\section{Response of a porous film to changes of its pores and its host}

A porous film consists of a host of relative permittivity $k_m$ and pores of relative permittivity $k_f$, with $0<k_f<k_m$; empty pores have $k_f=1$. The pores take up the volume fraction $p$, with $0<p<1$, and the contrast is written $\Delta=k_m-k_f$. Both phases are linear, isotropic and lossless, and the fields are static. The microstructure is periodic, with a cell of arbitrary content, and we work in the limit of a cell small compared with the film thickness and with any electrode. The effective tensor $K$ is defined by $\langle\mathbf D\rangle=\varepsilon_0K\langle\mathbf E\rangle$, where the brackets denote a cell average. It is symmetric, with principal values $k_x$, $k_y$, $k_z$ along three orthogonal axes.

The reference film is a model of anodic alumina. Its host has the assumed permittivity $k_m=9$, and its empty pores are circular cylinders along the film normal $z$, with $p=0.3$. In which direction, and by how much, do its principal permittivities move under each of the following changes, made one at a time?
\begin{enumerate}
\item[(a)] The pores are widened until $p=0.4$.
\item[(b)] The pores are filled with a dielectric of assumed permittivity $k_f=3$.
\item[(c)] The host is replaced by one of assumed permittivity $k_m=7$.
\item[(d)] The cylinders are replaced by spheres of the same total volume.
\item[(e)] The cross-section of the pores is stretched at fixed area into an ellipse of axis ratio 3, with its long axis along $x$.
\end{enumerate}
We compute the answers in the Maxwell Garnett model, which attains a bound that ties the three principal values together. All numerical results belong to the model.

\subsection*{The trace bound}

Let $\chi(\mathbf r)$ be 1 in the pores and 0 in the host, so that the local permittivity is $k_m-\Delta\chi$. By Dirichlet's principle, for a mean field $\mathbf E_0$,
\begin{equation}
\mathbf E_0\cdot K\mathbf E_0=\min_{\mathbf e}\left\langle (k_m-\Delta\chi)\,|\mathbf E_0+\mathbf e|^2\right\rangle ,
\label{eq:min}
\end{equation}
where $\mathbf e$ runs over the gradients of periodic potentials and thus has zero mean. For a constant vector $\mathbf s$ and $\mathbf E=\mathbf E_0+\mathbf e$, the inequality $|\Delta\,\mathbf E-\mathbf s/p|^2\ge0$ gives $\Delta|\mathbf E|^2\ge2\,\mathbf s\cdot\mathbf E/p-|\mathbf s|^2/(p^2\Delta)$. Using this inside the pores, we find for every trial field $\mathbf e$
\begin{equation}
k_m|\mathbf E_0|^2-\mathbf E_0\cdot K\mathbf E_0\ \ge\ 2\,\mathbf s\cdot\mathbf E_0-\frac{|\mathbf s|^2}{p\Delta}+\frac2p\langle\chi\,\mathbf s\cdot\mathbf e\rangle-k_m\langle|\mathbf e|^2\rangle .
\label{eq:trial}
\end{equation}
Let $\chi_{\mathbf G}$ be the Fourier coefficients of $\chi$ at the reciprocal lattice vectors $\mathbf G\ne0$, and put $\mathbf n=\mathbf G/|\mathbf G|$. The field with coefficients $\mathbf e_{\mathbf G}=\chi_{\mathbf G}\,\mathbf n\,(\mathbf n\cdot\mathbf s)/(pk_m)$ is a gradient. With it the last two terms of Eq.~\eqref{eq:trial} add up to $\beta\,\mathbf s\cdot N\mathbf s$, where
\begin{equation}
\beta=\frac{1-p}{pk_m},\qquad N=\frac{1}{p(1-p)}\sum_{\mathbf G\ne0}|\chi_{\mathbf G}|^2\,\mathbf n\,\mathbf n^{\mathsf T}.
\end{equation}
Parseval's theorem gives $\sum_{\mathbf G\ne0}|\chi_{\mathbf G}|^2=p(1-p)$, so the diagonal elements of $N$ are non-negative and sum to 1.

On the principal axes of $K$ define $A_j=1/(p\Delta)-\beta N_{jj}$, which is positive because $\beta<1/(p\Delta)$. Choose $\mathbf E_0$ as the unit vector along axis $j$ and $\mathbf s=\mathbf E_0/A_j$. Equation~\eqref{eq:trial} then reads $k_m-k_j\ge1/A_j$. Hence $k_j<k_m$, and the quantity
\begin{equation}
w_j=\frac{1}{k_m-k_j}
\end{equation}
does not exceed $A_j$. Summing over the axes removes the geometry:
\begin{equation}
\sum_{j=x,y,z}\frac{1}{k_m-k_j}\ \le\ S,\qquad S=\frac{3}{p(k_m-k_f)}-\frac{1-p}{p\,k_m}.
\label{eq:bound}
\end{equation}
This is the trace bound; for empty pores the first term of $S$ is $3/[p(k_m-1)]$. Since $w_j$ increases with $k_j$, it limits the permittivities from above.

\subsection*{Equality for aligned ellipsoids}

An ellipsoidal pore in a host field $E_h$ along its axis $j$ carries the uniform interior field $E_f=k_mE_h/(k_m-L_j\Delta)$. The depolarization factors $L_j$ are non-negative and sum to 1. The Maxwell Garnett construction applies this relation to aligned pores of one shape, taking for $E_h$ the mean field in the host. Then $\langle E\rangle=(1-p)E_h+pE_f$ and $\langle D\rangle/\varepsilon_0=k_m\langle E\rangle-p\Delta E_f$, so that $w_j=\langle E\rangle/(p\Delta E_f)$, or
\begin{equation}
w_j=\frac{1}{p\Delta}-\beta L_j .
\label{eq:mg}
\end{equation}
The three values sum to $S$: the construction attains equality in Eq.~\eqref{eq:bound}. Composition fixes the total, and pore shape divides it among the axes. We describe the reference film and the five changed films by Eq.~\eqref{eq:mg}.

\subsection*{The reference film}

For vertical pores of any cross-section, a uniform field along $z$ is free of curl and its displacement is free of divergence. It therefore solves the field problem, and
\begin{equation}
k_z=k_m-p\Delta,\qquad w_z=\frac1{p\Delta},
\label{eq:kz}
\end{equation}
in agreement with Eq.~\eqref{eq:mg} for $L_z=0$. What remains of the bound is
\begin{equation}
w_x+w_y\le2w_t,\qquad w_t=\frac1{p\Delta}-\frac\beta2 .
\label{eq:plane}
\end{equation}
A film with vertical pores and $k_x=k_y$ thus has an in-plane permittivity no greater than
\begin{equation}
k_t=k_m-\frac1{w_t}=k_m-g\,p\Delta,\qquad g=\frac{2k_m}{Q},\qquad Q=(1+p)k_m+(1-p)k_f .
\label{eq:kt}
\end{equation}
Circular cylinders, with $L_x=L_y=1/2$, reach this ceiling. Because $Q=2k_m-(1-p)\Delta$, the factor $g$ exceeds 1, and the anisotropy
\begin{equation}
k_z-k_t=\frac{p(1-p)\Delta^2}{Q}
\label{eq:aniso}
\end{equation}
is positive. The reference film has $S=0.991$, $g=1.45$, $k_z=6.60$ and $k_t=5.52$.

At fixed $k_m$, a change $\delta w_j$ produces
\begin{equation}
\delta k_j=\frac{\delta w_j}{w_j^2}-\frac{(\delta w_j)^2}{w_j^2\,(w_j+\delta w_j)} ,
\label{eq:resp}
\end{equation}
and $\delta k_j$ has the sign of $\delta w_j$. Since $w_z/w_t=g$, the first-order term makes a given $\delta w$ more effective in the plane than along the normal by the factor $g^2=2.11$. Below, a \emph{tangent estimate} means the slope at the reference film multiplied by the step in the parameter.

\subsection*{(a) More porosity}

Write Eq.~\eqref{eq:mg} as
\begin{equation}
w_j=\frac1p\left(\frac1\Delta-\frac{L_j}{k_m}\right)+\frac{L_j}{k_m}.
\end{equation}
The bracket is positive, so every $w_j$, and with it every $k_j$, falls as $p$ rises. The in-plane bracket is smaller than the normal one by the factor $(k_m+k_f)/(2k_m)=0.556$, but the in-plane response carries the weight $g^2$. The product is 1.17, so we expect $k_t$ to fall somewhat more than $k_z$.

The slopes are
\begin{equation}
\frac{\partial k_z}{\partial p}=-\Delta,\qquad \frac{\partial k_t}{\partial p}=-g^2\,\frac{k_m^2-k_f^2}{2k_m}=-9.37.
\end{equation}
For the step to $p=0.4$, Eq.~\eqref{eq:kz} gives $\delta k_z=-0.80$. The tangent estimate of $\delta k_t$ is $-0.94$, and Eq.~\eqref{eq:kt} gives $-0.88$. The full change is smaller in magnitude because $Q$ grows with $p$, which reduces $g$ along the way.

\subsection*{(b) Filled pores}

Raising $k_f$ reduces $\Delta$ and leaves $\beta$ unchanged. By Eq.~\eqref{eq:mg} all three $w_j$ rise by the same amount. All permittivities therefore rise, and the in-plane value initially rises $g^2$ times as fast as the normal one, about twice as fast. Since $k_t$ is the lower of the two, the film should become less anisotropic.

Differentiation gives
\begin{equation}
\frac{\partial k_z}{\partial k_f}=p,\qquad \frac{\partial k_t}{\partial k_f}=g^2p=0.632.
\label{eq:fill}
\end{equation}
For $k_f=3$ we obtain $\delta k_z=+0.60$ and $\delta k_t=+1.14$. The tangent estimate of the latter, $+1.26$, is too large, again because $Q$ grows during the change. The anisotropy of Eq.~\eqref{eq:aniso} drops from 1.08 to 0.55.

\subsection*{(c) A host of lower permittivity}

The sign follows from Eq.~\eqref{eq:min}: lowering $k_m$ lowers the average for every trial field, so no principal value can rise. For the size, observe that Eq.~\eqref{eq:mg} makes $k_j$ homogeneous of degree one in $k_m$ and $k_f$. Euler's theorem gives
\begin{equation}
\frac{\partial\ln k_j}{\partial\ln k_m}=1-\frac{k_f}{k_j}\,\frac{\partial k_j}{\partial k_f}.
\end{equation}
By Eq.~\eqref{eq:fill} the subtracted term is positive, so each permittivity falls by a smaller fraction than that of the host. The term is larger in the plane, since $g>1$ and $k_t<k_z$, so $k_t$ should show the smaller fractional drop. The logarithmic slopes are 0.955 for $k_z$ and 0.885 for $k_t$.

The ordinary slopes are
\begin{equation}
\frac{\partial k_z}{\partial k_m}=1-p,\qquad
\frac{\partial k_t}{\partial k_m}=\frac{1-p}{Q^2}\left[(1+p)(k_m^2+k_f^2)+2(1-p)k_mk_f\right]=0.543.
\end{equation}
For $k_m=7$ we find $\delta k_z=-1.40$ and $\delta k_t=-1.088$, against a tangent estimate of $-1.085$. The host permittivity has fallen by 22.2\%, $k_z$ by 21.2\% and $k_t$ by 19.7\%, in the predicted order.

\subsection*{(d) Spheres in place of cylinders}

A change of shape leaves $S$ fixed, so what one axis loses in $w$ the others gain. As $L_z$ goes from 0 to $1/3$, $w_z$ falls by $\beta/3$ while $w_x$ and $w_y$ each rise by $\beta/6$. Thus $k_z$ falls and the in-plane permittivity rises. The in-plane step in $w$ is half as large but has the weight $g^2$, so initially
\begin{equation}
\frac{dk_x}{dk_z}=-\frac{g^2}{2}=-1.05,
\end{equation}
and the two changes should be of similar size. The tangent estimates are $-0.498$ for $k_z$ and $+0.524$ for $k_x$. Here $w_j$ is linear in the shape parameter, so these estimates are the first term of Eq.~\eqref{eq:resp}. The second term is negative: it must deepen the fall and reduce the rise.

For spheres each $w_j$ equals $S/3$, and
\begin{equation}
k_x=k_y=k_z=k_m-\frac3S=5.97.
\end{equation}
The changes are $\delta k_z=-0.628$ and $\delta k_x=\delta k_y=+0.456$. In any film of this composition the smallest $w_j$ is at most $S/3$, by Eq.~\eqref{eq:bound}. No rearrangement of the pores can therefore lift all three principal values above 5.97.

The depolarization factor $L_z$ runs in the figure from cylinders ($L_z=0$) through spheres ($L_z=1/3$) to flattened spheroids, for empty pores with $L_x=L_y$, $k_m=9$ and $p=0.3$. As $k_z$ falls the in-plane permittivity rises, and the two cross at 5.97 for spheres. Both curves bend below their tangents at the reference film, so the tangent estimates understate the fall and overstate the rise.

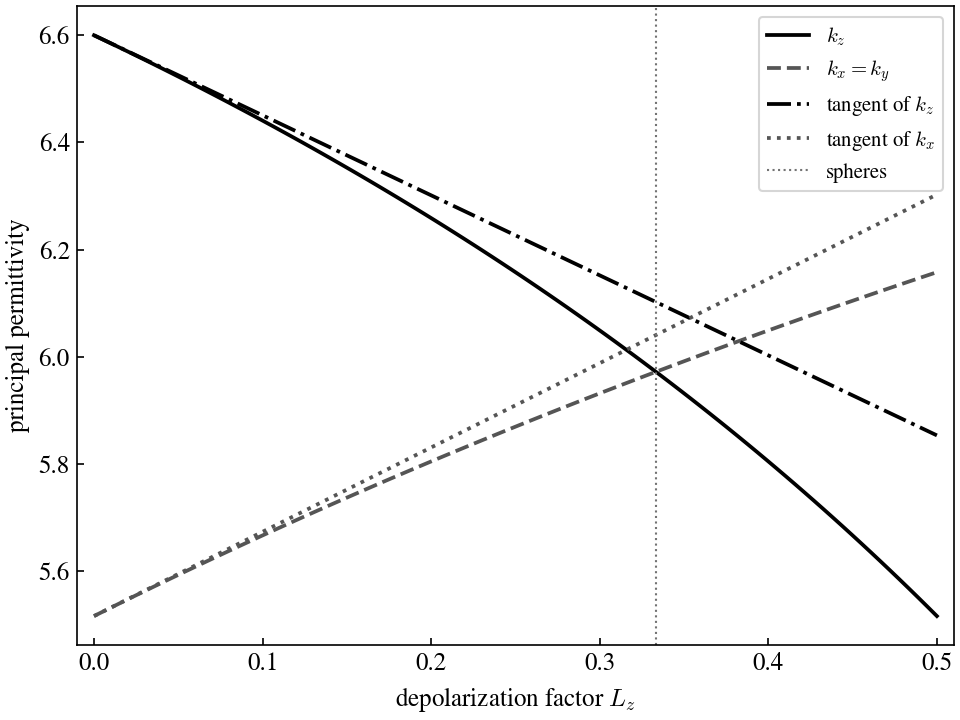

\subsection*{(e) An elliptical cross-section}

The pores remain vertical, so $k_z$ does not change and the exchange takes place within the plane. An elliptical cylinder with semi-axes $a_x>a_y$ has $L_x=a_y/(a_x+a_y)$ and $L_y=a_x/(a_x+a_y)$. Hence
\begin{equation}
w_x=w_t+\eta,\qquad w_y=w_t-\eta,\qquad \eta=\frac\beta2\,\frac{a_x-a_y}{a_x+a_y}.
\end{equation}
The permittivity rises along the long axis and falls along the short one. The first-order changes are equal and opposite, and by Eq.~\eqref{eq:resp} the fall must exceed the rise for a finite step.

At the axis ratio 3 the tangent estimates are $\pm0.79$, while the full changes are $\delta k_x=+0.64$ and $\delta k_y=-1.02$. The in-plane mean moves by
\begin{equation}
\frac{k_x+k_y}{2}-k_t=-\frac{\eta^2}{w_t\,(w_t^2-\eta^2)}=-0.19.
\end{equation}
No other cross-section can raise this mean above $k_t$. Indeed, the inequality between arithmetic and harmonic means and Eq.~\eqref{eq:plane} give $1/w_x+1/w_y\ge4/(w_x+w_y)\ge2/w_t$, which is $(k_x+k_y)/2\le k_t$.

\subsection*{Effect on the delay of a line}

Consider a line along $x$, of width $b_y$ and height $b_z$, embedded in the film. It has a neighbour on each side at a gap $d_y$ and a conducting plane above and below at a gap $d_z$, all grounded. We model its capacitance per unit length as that of four parallel-plate capacitors,
\begin{equation}
C'=2\varepsilon_0\left(k_y\frac{b_z}{d_y}+k_z\frac{b_y}{d_z}\right).
\end{equation}
At fixed dimensions and resistance the $RC$ delay $\tau$ is proportional to $C'$. Relative to the reference film,
\begin{equation}
\frac{\delta\tau}{\tau}=\frac{r\,\delta k_y+\delta k_z}{r\,k_t+k_z},\qquad r=\frac{b_zd_z}{b_yd_y}.
\label{eq:delay}
\end{equation}
The table lists the full changes, with the delay evaluated for an assumed $r=1$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\delta k_x$ & $\delta k_y$ & $\delta k_z$ & $\delta\tau/\tau$ (\%)\\
\hline
(a) more porosity & $-0.88$ & $-0.88$ & $-0.80$ & $-13.9$\\
(b) filled pores & $+1.14$ & $+1.14$ & $+0.60$ & $+14.3$\\
(c) lower $k_m$ & $-1.09$ & $-1.09$ & $-1.40$ & $-20.5$\\
(d) spheres & $+0.46$ & $+0.46$ & $-0.63$ & $-1.4$\\
(e) elliptical section & $+0.64$ & $-1.02$ & $0$ & $-8.4$\\
\hline
\end{tabular}
\end{center}

Changes (a) to (c) move all principal values in the same direction, so the sign of $\delta\tau$ is independent of $r$. Changes (d) and (e) redistribute a fixed sum, and the sign then depends on the layout. Spheres shorten the delay for $r<1.38$ and lengthen it for larger $r$. At $r=1$ the tangent estimates would give $+0.2\%$ for spheres, so the second term of Eq.~\eqref{eq:resp} decides the sign. Elliptical pores shorten the delay of a line that runs along their long axis. For a line along their short axis, $\delta k_x$ replaces $\delta k_y$ in Eq.~\eqref{eq:delay}, and the delay grows by 5.3\%.